## Two-site model of an HF pair

**Conventions.** The unit vector $\mathbf n$ points from origin $A$ to origin $B$, at distance $R$. With orthonormal local axes $\mathbf e^A_\alpha$, $\mathbf e^B_\beta$, I define

$$r^A_\alpha=\mathbf e^A_\alpha\cdot\mathbf n,\quad r^B_\beta=-\mathbf e^B_\beta\cdot\mathbf n,\quad c_{\alpha\beta}=\mathbf e^A_\alpha\cdot\mathbf e^B_\beta .$$

Multipoles are $Q_t=\sum_i q_i R_t(\mathbf r_i)$. The real solid harmonics $R_t$ have mean square $1/(2l+1)$ on the unit sphere, so $R_{1\alpha}=r_\alpha$ and $R_{20}=(3z^2-r^2)/2$. The energy is $U=(4\pi\varepsilon_0)^{-1}\sum_{tu}Q^A_tT_{tu}Q^B_u$.

**General statement.** Charges at local positions $\mathbf a$ and $\mathbf b$ are separated by $D$, where

$$D^2=R^2+a^2+b^2-2R\sum_\alpha a_\alpha r^A_\alpha-2R\sum_\beta b_\beta r^B_\beta-2\sum_{\alpha\beta}a_\alpha c_{\alpha\beta}b_\beta .$$

For $a+b<R$ I expand $1/D=\sum G_{l_1l_2}(\mathbf a,\mathbf b)\,R^{-(l_1+l_2+1)}$, with $G_{l_1l_2}$ of degree $l_1$ in $\mathbf a$ and $l_2$ in $\mathbf b$. Its coefficients are polynomials in $r^A$, $r^B$ and $c$. Each $G_{l_1l_2}$ is harmonic in both arguments, so averaging over both unit spheres projects out

$$T_{tu}=\frac{(2l_1+1)(2l_2+1)}{R^{l_1+l_2+1}}\big\langle R_t(\mathbf a)R_u(\mathbf b)G_{l_1l_2}\big\rangle .$$

Averages of monomials are numbers. Hence every $T_{tu}$ is $R^{-(l_1+l_2+1)}$ times a polynomial in $r^A$, $r^B$, $c$.

**Smallest model.** I represent each molecule of the process gas HF by $-q$ at its origin (F) and $+q$ at $z=s$ (H). Then $Q_{l0}=qs^l$ for $l\ge1$, and all other multipoles vanish. With $u=r^A_z$, $v=r^B_z$, $w=c_{zz}$, sites at $z=x$ on $A$ and $z=y$ on $B$ give

$$\frac1D=\left(R^2+x^2+y^2-2Rxu-2Ryv-2xyw\right)^{-1/2}=\sum_{l,l'}x^ly^{l'}T_{l0,l'0}.$$

I read off the coefficients:

- $xy$: $T_{10,10}=R^{-3}(3uv+w)$. Placing the sites on axes $\alpha$ and $\beta$ instead gives $T_{1\alpha,1\beta}=R^{-3}(3r^A_\alpha r^B_\beta+c_{\alpha\beta})$.
- $xy^2$: $T_{10,20}=R^{-4}\left[\tfrac12u(15v^2-3)+3vw\right]$.
- $xy^3$: $T_{10,30}=R^{-5}\left[\tfrac12u(35v^3-15v)+\tfrac12w(15v^2-3)\right]$.
- $x^2y^2$: $T_{20,20}=\tfrac34R^{-5}(35u^2v^2-5u^2-5v^2+20uvw+2w^2+1)$.

Exchanging $u$ and $v$ gives $T_{20,10}$ and $T_{30,10}$.

**Closed form.** I tilt both H ends to the same side, each at 60° to the line towards the other molecule, in one plane. Then $u=v=w=\tfrac12$, and the H–H distance is $R-s$. With $\tau=s/R$, the four Coulomb terms give

$$U=\frac{q^2}{4\pi\varepsilon_0R}\left[\frac1{1-\tau}-\frac2{\sqrt{1-\tau+\tau^2}}+1\right].$$

By the Legendre generating function, the coefficient of $\tau^n$ in the bracket is $1-2P_n(\tfrac12)$ for $n\ge2$. It must equal $R^{n+1}\sum_{l+l'=n}T_{l0,l'0}$ with $l,l'\ge1$.

**Numbers.** I assume $q=0.4\,e$ and $s=0.9$ Å, and set $R=5$ Å.

| $n$ | Sum from the $T$ polynomials | $1-2P_n(\tfrac12)$ | Energy / meV |
|---|---:|---:|---:|
| 2 | 1.2500 | 1.2500 | 18.662 |
| 3 | 1.8750 | 1.8750 | 5.039 |
| 4 | 1.5781 | 1.5781 | 0.763 |

The three orders add to 24.464 meV, while the closed form gives 24.543 meV. The difference, 0.079 meV, is the sum of all orders $n\ge5$. At $n=4$, $T_{20,20}$ contributes 2.7656 to the coefficient and $T_{10,30}+T_{30,10}$ contributes -1.1875; together they reproduce the closed-form coefficient.

The ratio of the truncated multipole sum to the closed-form energy is plotted against $R$ for the same tilted geometry, with $s=0.9$ Å held fixed; the charge $q$ cancels. Each added order brings the sum closer to the closed form, and all three truncations fall further short as the molecules approach.

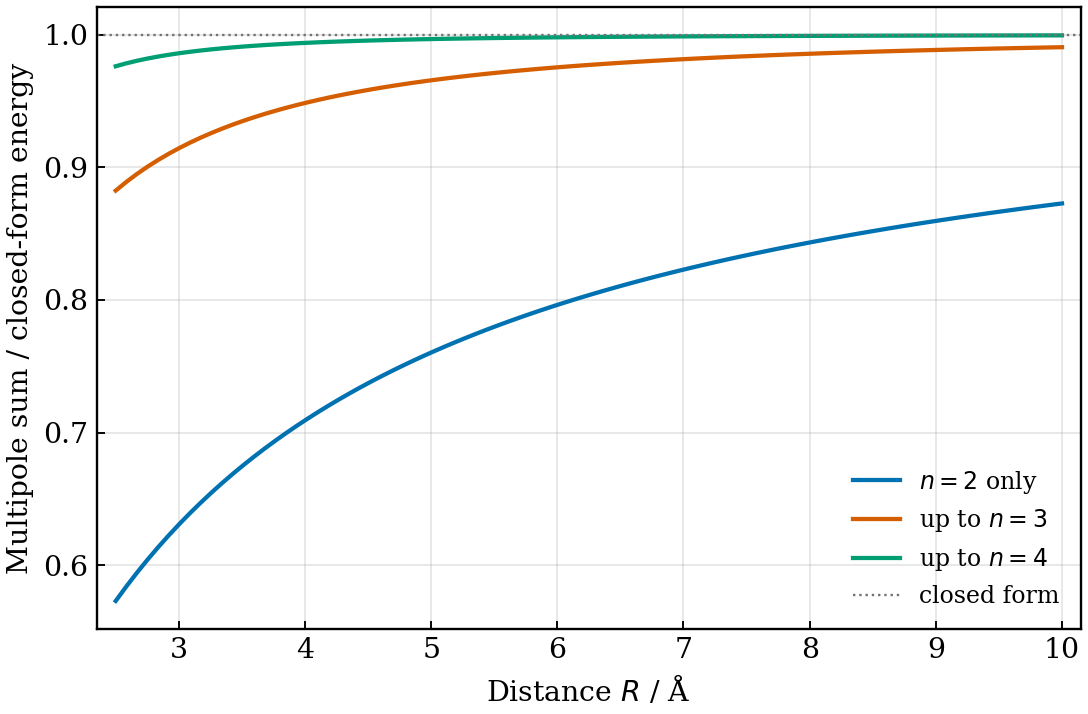

